**Subject: Switch to quantum noise at 1.6 K**

Hi Nayeli,

For your 10% tolerance on the voltage variance, stop using classical white noise once the junction is colder than about 1.6 K. That is where the yellow cooling line for your 5 Ω shunt meets the 1.1 contour in panel (b).

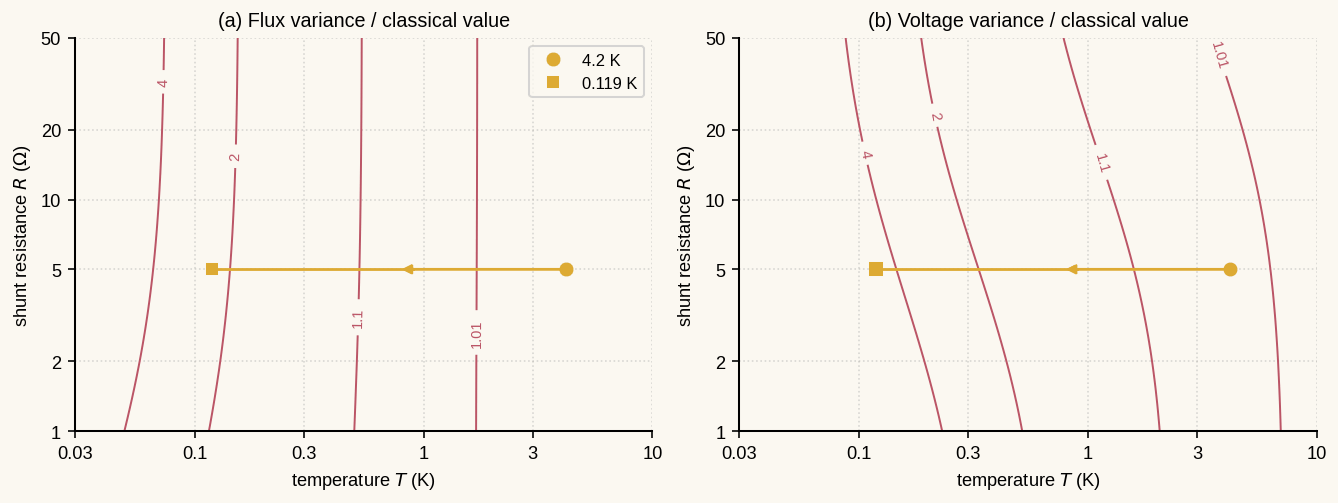

The contours give the calculated thermal-equilibrium variance divided by its classical value, for small oscillations of a 10 µA, 5 pF junction.

**Following the junction down**

Start at the circle, 4.2 K, and move left. The voltage leaves the classical regime first because it weights fast fluctuations heavily, and those are the first to have quanta larger than $kT$. Flux is dominated by slower motion. If flux is all you need, take your limit from the 1.1 crossing in (a) instead: it buys you a good deal of extra cooling with the simple noise.

Further left, multiply each contour label by the temperature at its crossing. The classical variance is proportional to $T$, so this product tracks the actual variance. In (b), the junction crosses "2" near 0.33 K and "4" near 0.15 K:

$$2\times0.33=0.66,\qquad 4\times0.15=0.60.$$

The temperature has more than halved, yet the voltage variance has fallen by only about a tenth. What remains is mostly zero-point motion, so a colder fridge will hardly quieten the voltage.

**If you can still change the shunt**

Follow the 1.1 contour upwards in both panels. A larger resistance extends the classical range for voltage considerably and costs almost nothing in flux, because a weaker coupling to the resistor feeds less fast noise into the junction.

One thing to check before you fix the 1.6 K: it assumes 2 pH of stray inductance in series with the shunt, which sets how fast the resistor's noise can get. If your wiring differs, send me the value and I'll recalculate panel (b).

Best,
Tomasz